Dear colleague,

Take your Si/SiGe stack to be an infinite periodic sequence of planar layers: SiGe of thickness $a$ and Ge fraction $x_0$, alternating with pure Si of thickness $b=L-a$, so that the period is $L$. The coordinate $z$ runs normal to the layers from the centre of a SiGe layer, and $x(z,t)$ is the fraction of lattice sites occupied by Ge. I use four premises, which set the range of validity of the results.

1. The Ge fraction is a continuous field, uniform along the layers, and the interfaces are abrupt at $t=0$.
2. The stack stays solid, the density $N_s$ of lattice sites is constant, and Ge is neither added nor removed.
3. The Ge flux obeys Fick's law, $j=-N_sD\,\partial x/\partial z$, with an interdiffusion coefficient $D$ that is independent of composition, strain and position.
4. At each instant the temperature $T(t)$ is the same throughout the stack, and $D$ follows it without delay according to $D=D_0\exp(-Q/k_BT)$. The prefactor $D_0$ and the activation energy $Q$ are positive constants, and $k_B$ is Boltzmann's constant.

## Problem 1. One number for the thermal history

*Show that all the anneals of your process act on the profile through a single quantity, and find it for a sequence of isothermal steps.*

**Solution.** Conservation of Ge reads $N_s\,\partial x/\partial t=-\partial j/\partial z$. Inserting Fick's law and taking $D$ outside the derivative, as premise 3 allows, gives

$$\frac{\partial x}{\partial t}=D(t)\,\frac{\partial^2x}{\partial z^2}.$$

I define the thermal budget, which has the dimension of an area, as

$$B(t)=\int_0^t D\big(T(t')\big)\,dt'. \tag{1}$$

Since $D$ is positive, $B$ increases strictly with $t$ and can replace it as the independent variable. The chain rule gives $\partial x/\partial t=D\,\partial x/\partial B$, and $D$ cancels:

$$\frac{\partial x}{\partial B}=\frac{\partial^2x}{\partial z^2}. \tag{2}$$

The temperature history appears neither in this equation nor in the initial profile. It enters through the value of $B$ at which you evaluate the solution. For isothermal steps of durations $t_i$ at temperatures $T_i$, the integral (1) becomes

$$B=\sum_i D_it_i,\qquad D_i=D(T_i).$$

The sum is unchanged when its terms are permuted, so the order of the anneals has no effect on the final profile. A step whose temperature varies contributes its own integral (1) to the sum.

## Problem 2. The harmonics of the as-grown stack

*Expand the initial profile in a Fourier series.*

**Solution.** Within the period $-L/2<z<L/2$, the initial profile equals $x_0$ for $|z|<a/2$ and zero elsewhere. It is even in $z$, so the sine terms vanish. With the wave numbers $k_n=2\pi n/L$, I write

$$x(z,0)=\bar x+\sum_{n\ge1}A_n(0)\cos k_nz .$$

Each cosine integrates to zero over a period. The constant is therefore the mean Ge fraction, $\bar x=x_0a/L$.

Over one period the integral of $\cos k_nz\,\cos k_mz$ is $L/2$ for $m=n\ge1$ and zero for $m\ne n$. Multiplying the series by $\cos k_nz$ and integrating thus isolates one amplitude:

$$A_n(0)=\frac2L\int_{-a/2}^{a/2}x_0\cos k_nz\,dz=\frac{4x_0}{Lk_n}\sin\frac{k_na}{2}=\frac{2x_0}{n\pi}\sin\frac{n\pi a}{L}. \tag{3}$$

The amplitudes carry a sign and lie within the envelope $\pm2x_0/n\pi$. A harmonic is absent when $na/L$ is an integer. For layers of equal thickness, $a=L/2$, this removes all even harmonics.

## Problem 3. The profile after annealing

*Solve equation (2) with this initial profile, and show that the periodic solution is unique.*

**Solution.** Let each amplitude depend on $B$. The second derivative of $\cos k_nz$ is $-k_n^2\cos k_nz$, and the cosines are orthogonal, so equation (2) separates into one equation for each harmonic:

$$\frac{dA_n}{dB}=-k_n^2A_n,\qquad A_n(B)=A_n(0)\,e^{-k_n^2B}. \tag{4}$$

The constant term has zero wave number and keeps its value. Inserting the amplitudes (3) gives the central result,

$$\boxed{\,x(z,B)=x_0\left[\frac aL+\sum_{n\ge1}\frac{2}{n\pi}\sin\frac{n\pi a}{L}\,\cos\frac{2\pi nz}{L}\,\exp\left(-\frac{4\pi^2n^2B}{L^2}\right)\right]} \tag{5}$$

with $B$ the sum of the budgets of all anneals.

For $B>0$ the exponential factors make the series and its term-by-term derivatives converge uniformly in $z$, so (5) satisfies (2). By Parseval's theorem it tends to the initial profile in the mean square as $B\to0$.

For uniqueness, let $g$ be the difference of two periodic solutions with the same initial profile. Multiply (2), written for $g$, by $2g$ and integrate by parts over a period. The boundary terms cancel by periodicity, leaving

$$\frac{d}{dB}\int g^2\,dz=-2\int\left(\frac{\partial g}{\partial z}\right)^2dz\le0 .$$

The integral of $g^2$ starts at zero, cannot grow and cannot be negative. Hence $g=0$.

Equation (5) contains the budget scale

$$B_*=\frac{L^2}{4\pi^2}.$$

Harmonic $n$ falls by a factor $e$ within a budget $B_*/n^2$, so the high harmonics decay first. If you halve all thicknesses, the same relative change of the profile takes a quarter of the budget. As $B\to\infty$, the stack becomes a uniform alloy of Ge fraction $x_0a/L$.

## Problem 4. Summing the series and inverting it

*(a) Bound the error made by stopping the series at $n=N$. (b) Find the budget of one anneal from profiles taken before and after it.*

**Solution.** (a) Put $\beta=B/B_*$. In an omitted term write $n=N+1+p$, with $p=0,1,2,\dots$ Since $p^2\ge p$, we have $n^2\ge(N+1)^2+p(2N+3)$. The sine and the cosine are at most 1 in magnitude, and $1/n\le1/(N+1)$. The remainder $R_N$ is therefore bounded by a geometric series in $p$, whose sum gives

$$|R_N|\le\frac{2x_0}{\pi(N+1)}\,\frac{e^{-\beta(N+1)^2}}{1-e^{-\beta(2N+3)}}. \tag{6}$$

The exponential in the numerator becomes small once $N+1$ exceeds $\beta^{-1/2}=L/(2\pi\sqrt B)$ several times over. A smaller budget thus calls for more terms.

(b) Project each of your two profiles on $\cos k_nz$, as in Problem 2, for a harmonic that is present. If the anneal adds $\Delta B$, equation (4) makes the ratio of the amplitudes $r_n=A_n^{\text{after}}/A_n^{\text{before}}=\exp(-n^2\Delta B/B_*)$, so that

$$\Delta B=-\frac{B_*}{n^2}\ln r_n. \tag{7}$$

The initial amplitude and the earlier budget cancel from this ratio. If your instrument convolves both profiles with the same even resolution function, both amplitudes acquire the same factor. That factor cancels too, provided it is not zero.

According to (7), a plot of $\ln r_n$ against $n^2$ is a straight line through the origin, which gives you a test of the premises that requires neither $D_0$ nor $Q$. To first order, a relative uncertainty $\sigma$ in $r_n$ produces an uncertainty $\sigma B_*/n^2$ in $\Delta B$.

## Problem 5. Interface width and remaining silicon

*Rewrite the series as a sum over layers. Find the width of an interface, the thickness of Si in which the Ge fraction stays below a threshold, and the budget that a given loss of thickness allows.*

**Solution.** Consider the Gaussian

$$G(y)=\frac{e^{-y^2/4B}}{\sqrt{4\pi B}},$$

which is positive and has unit area. Its Fourier transform is $e^{-k^2B}$, so

$$\int_{-\infty}^{\infty}G(y)\cos k(z-y)\,dy=e^{-k^2B}\cos kz .$$

Convolution with $G$ thus multiplies each harmonic by the factor found in (4), and the series (5) is the initial profile convolved with $G$. Integrating $G$ over the SiGe layer centred at $z=mL$ and adding all layers gives

$$x(z,B)=\frac{x_0}{2}\sum_{m=-\infty}^{\infty}\left[\operatorname{erf}\frac{z-mL+a/2}{2\sqrt B}-\operatorname{erf}\frac{z-mL-a/2}{2\sqrt B}\right]. \tag{8}$$

Here $\operatorname{erf}v=(2/\sqrt\pi)\int_0^ve^{-y^2}dy$ and $\operatorname{erfc}v=1-\operatorname{erf}v$.

The area of $G$ beyond a distance $d$ on one side is $\tfrac12\operatorname{erfc}(d/2\sqrt B)$. The initial profile lies between zero and $x_0$, and it is constant within $a/2$ of a SiGe centre and within $b/2$ of a Si centre. The changes at the two centres therefore obey

$$\frac{x_0-x(0,B)}{x_0}\le\operatorname{erfc}\frac{a}{4\sqrt B},\qquad \frac{x(L/2,B)}{x_0}\le\operatorname{erfc}\frac{b}{4\sqrt B}. \tag{9}$$

Now let $s=z-a/2$ be the distance from an interface into the Si. A single step, with Ge fraction $x_0$ for all $s<0$ and zero for $s>0$, turns under the convolution into

$$x_{\text{step}}(s)=\frac{x_0}{2}\operatorname{erfc}\frac{s}{2\sqrt B}.$$

Initially this step agrees with the stack for $-a<s<b$ and differs from it by at most $x_0$ elsewhere. The same argument about the area of $G$ gives, within that interval,

$$\frac{|x-x_{\text{step}}|}{x_0}\le\frac12\left[\operatorname{erfc}\frac{a+s}{2\sqrt B}+\operatorname{erfc}\frac{b-s}{2\sqrt B}\right]. \tag{10}$$

I use the step profile for budgets at which this bound is small compared with the Ge level of interest, measured in units of $x_0$. Its slope at $s=0$ is $-x_0/(2\sqrt{\pi B})$. Defining the interface width $w$ as $x_0$ divided by the magnitude of that slope, I obtain

$$w=2\sqrt{\pi B}. \tag{11}$$

Because budgets add, the widths that separate anneals would produce add in quadrature.

Define the Si sheet as the region where $x<qx_0$, for a threshold $0<q<1/2$. The step profile crosses this threshold at $s=\delta=2\eta\sqrt B$, where $\eta$ is the positive root of $\operatorname{erfc}\eta=2q$. Each of the two faces of the sheet moves inward by $\delta$, so the remaining thickness is

$$h=b-4\eta\sqrt B. \tag{12}$$

If you allow a loss of thickness $\Delta h$, the total budget must not exceed

$$B_{\max}=\left(\frac{\Delta h}{4\eta}\right)^2. \tag{13}$$

## Problem 6. The budget of a temperature pulse

*A pulse rises linearly from a base temperature $T_b$ to a peak $T_p$, holds there for a time $t_h$, and falls linearly to $T_b$. The two ramps together last $t_r$. Find the budget of the pulse.*

**Solution.** On a linear ramp, equal temperature intervals take equal times. Each ramp therefore contributes its duration multiplied by the mean of $D$ between $T_b$ and $T_p$, and (1) becomes

$$B_p=D(T_p)\,t_h+\frac{D_0\,t_r}{T_p-T_b}\int_{T_b}^{T_p}e^{-Q/k_BT}\,dT .$$

Put $u=Q/k_BT$ and introduce the exponential integrals $E_\nu(u)=\int_1^\infty y^{-\nu}e^{-uy}\,dy$. Differentiation under the integral gives $dE_2/du=-E_1$, and integration by parts gives $E_2=e^{-u}-uE_1$. Since $du/dT=-u/T$, it follows that

$$\frac{d}{dT}\big[T\,E_2(u)\big]=E_2(u)+uE_1(u)=e^{-u}.$$

This supplies the antiderivative. With $u_p$ and $u_b$ the values of $u$ at the peak and at the base, the pulse acts like an isothermal step at $T_p$:

$$B_p=D(T_p)\,t_{\text{eff}},\qquad t_{\text{eff}}=t_h+t_r\,e^{u_p}\,\frac{T_pE_2(u_p)-T_bE_2(u_b)}{T_p-T_b}. \tag{14}$$

In the integral for $E_2$ the factor $y^{-2}$ is below 1, so $E_2(u)<e^{-u}/u$. Using this at the peak and dropping the subtracted base term gives

$$t_h<t_{\text{eff}}<t_h+t_r\,\frac{\Delta T}{T_p-T_b},\qquad \Delta T=\frac{k_BT_p^2}{Q}. \tag{15}$$

For $\Delta T<T_p-T_b$, the ramps thus add less to $t_{\text{eff}}$ than the time they spend within $\Delta T$ of the peak. The same interval sets the sensitivity to temperature, since $d\ln D/dT=1/\Delta T$ at $T_p$.

## Problem 7. A millisecond laser anneal at 1200 °C

*Your stack has SiGe layers of 8 nm with a Ge fraction of 0.25 and a period of 18 nm, which leaves 10 nm of Si. It receives isothermal anneals of 1800 s at 800 °C and 2 s at 1000 °C, and then a laser pulse that holds 1200 °C for 1 ms. These three steps make up its whole thermal history.*

*For the model, assume a prefactor $D_0$ of 300 cm²/s and an activation energy $Q$ of 4.5 eV. Assume also that the pulse has the shape of Problem 6, with a base of 500 °C, a rise of 1 ms and a fall of 3 ms. Find (a) the budgets, (b) the decay of the harmonics, (c) the interface width and the sheet thickness for a threshold $q$ of 0.1, and (d) the margin left if the sheet may lose 1.5 nm in all.*

**Solution.** The budgets, and all that follows from them, rest on the assumed parameters and are results of this model. Absolute temperatures are obtained by adding 273.15 K to the Celsius values.

(a) At the peak, $u_p$ is 35.4 and $\Delta T$ is 41.6 K. Equation (14) gives an effective time of 1.225 ms, below the upper bound of 1.237 ms from (15). The ramps last 4.0 ms but count as 0.225 ms at the peak temperature. The three contributions to the budget are:

| Step | $D$ (nm²/s) | Time or effective time (s) | Budget (nm²) |
|---|---|---|---|
| Anneal at 800 °C | 2.21 × 10⁻⁵ | 1800 | 0.0397 |
| Anneal at 1000 °C | 0.0461 | 2 | 0.0922 |
| Laser pulse at 1200 °C | 12.1 | 0.00123 | 0.0148 |

The stack enters the laser anneal with a budget $B_{\text{pre}}$ of 0.132 nm² and leaves it with a total $B_{\text{tot}}$ of 0.147 nm². The pulse has the largest diffusion coefficient of the three steps and the smallest budget. Its share of the total is 10.1 %, a ratio from which $D_0$ cancels. You would obtain the same change of the profile by extending the anneal at 1000 °C by 0.321 s.

(b) The budget scale $B_*$ is 8.21 nm², so the final value of $\beta$ is 0.0179. The mean Ge fraction stays at 0.111. Equations (3) and (4) give these amplitudes:

| $n$ | As grown | Before the pulse | After the pulse | Loss in the pulse, $1-r_n$ (%) |
|---|---|---|---|---|
| 1 | 0.1567 | 0.1542 | 0.1540 | 0.180 |
| 3 | −0.04594 | −0.03975 | −0.03911 | 1.61 |
| 6 | 0.02297 | 0.01288 | 0.01207 | 6.29 |
| 8 | −0.01959 | −0.007001 | −0.006237 | 10.9 |

Assume that you can measure each ratio $r_n$ with a relative uncertainty of 0.01. By Problem 4, the first harmonic then determines the budget of the pulse to within 0.0821 nm², an uncertainty larger than $B_p$ itself. The sixth harmonic determines it to within 0.00228 nm², or 15 % of $B_p$. At this precision the sixth harmonic resolves the pulse and the first does not.

(c) By (9), after all three steps the Ge fraction at a SiGe centre has fallen by at most 1.6 × 10⁻¹³ times $x_0$, and that at a Si centre has risen by at most 2.7 × 10⁻²⁰ times $x_0$.

At the interfaces, equation (11) gives a width of 1.29 nm before the pulse and 1.36 nm after it. Acting on the as-grown stack, the pulse would produce a width of 0.431 nm. Because widths add in quadrature, its actual increment is smaller, 0.070 nm.

For the chosen threshold, $\eta$ is 0.9062, and the final displacement $\delta$ of each face is 0.694 nm. At $s=\delta$ the bound (10) is 3.0 × 10⁻⁵⁸, far below $q$, so the step profile applies. As a check, the series (5) summed to $N=40$ at this position gives a Ge fraction of 0.0250, which reproduces the threshold $qx_0$; by (6), the omitted terms amount to at most 4.4 × 10⁻¹⁶.

Equation (12) gives a sheet thickness of 8.68 nm before the pulse and 8.61 nm after it. Of the total loss of 1.39 nm, the pulse adds 0.072 nm.

(d) Equation (13) allows a total budget of 0.171 nm², which exceeds $B_{\text{tot}}$, so the sequence meets your limit. The two earlier anneals leave 0.0393 nm² for the laser step, or 2.65 times the budget of one pulse. You can therefore apply 2 identical pulses back to back, and one more would exceed the limit.

Alternatively, you can spend the remainder on a single hotter pulse with the same base temperature, hold time and ramp durations. Raising $T_p$ raises the temperature throughout the pulse, so $B_p$ increases strictly with $T_p$, and the condition $B_p=B_{\text{max}}-B_{\text{pre}}$ has a single root. Solving it with (14) gives a peak of 1242 °C. In this model your millisecond anneal at 1200 °C thus lies 42 K below the peak temperature at which the Si sheet would have lost the allowed 1.5 nm.

The Si sheet stays close to the 8.68 nm left by the two earlier anneals when the peak temperature is low, and thins ever more steeply as the peak rises. The curves show the thickness (12) against the peak temperature for one, two and three identical pulses, with the threshold $q$ of 0.1, the base of 500 °C, the hold of 1 ms and the ramp durations held fixed. At your 1200 °C two pulses leave the sheet above the limit of 8.50 nm and three take it below, while a single pulse reaches that limit at 1242 °C.

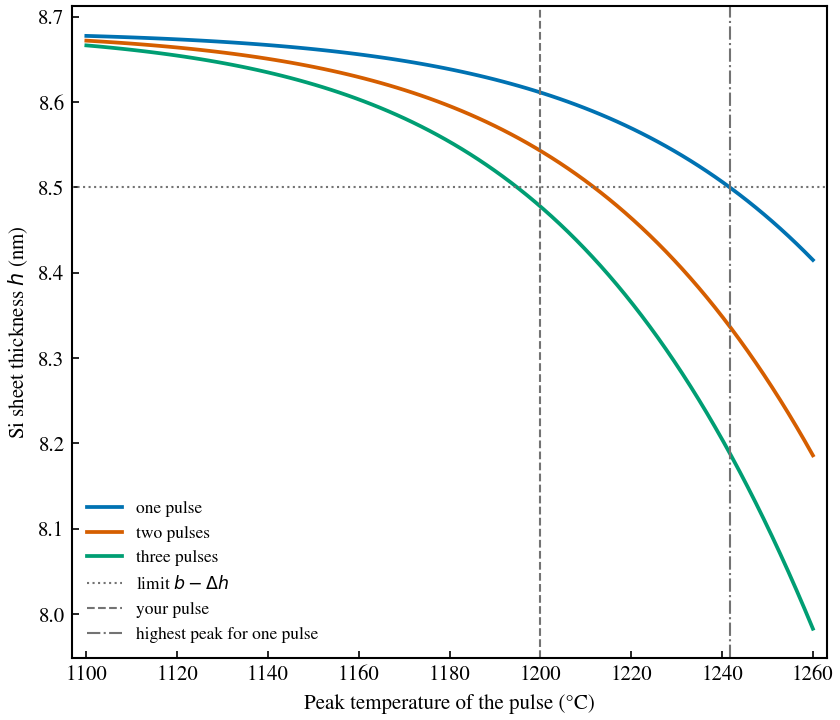

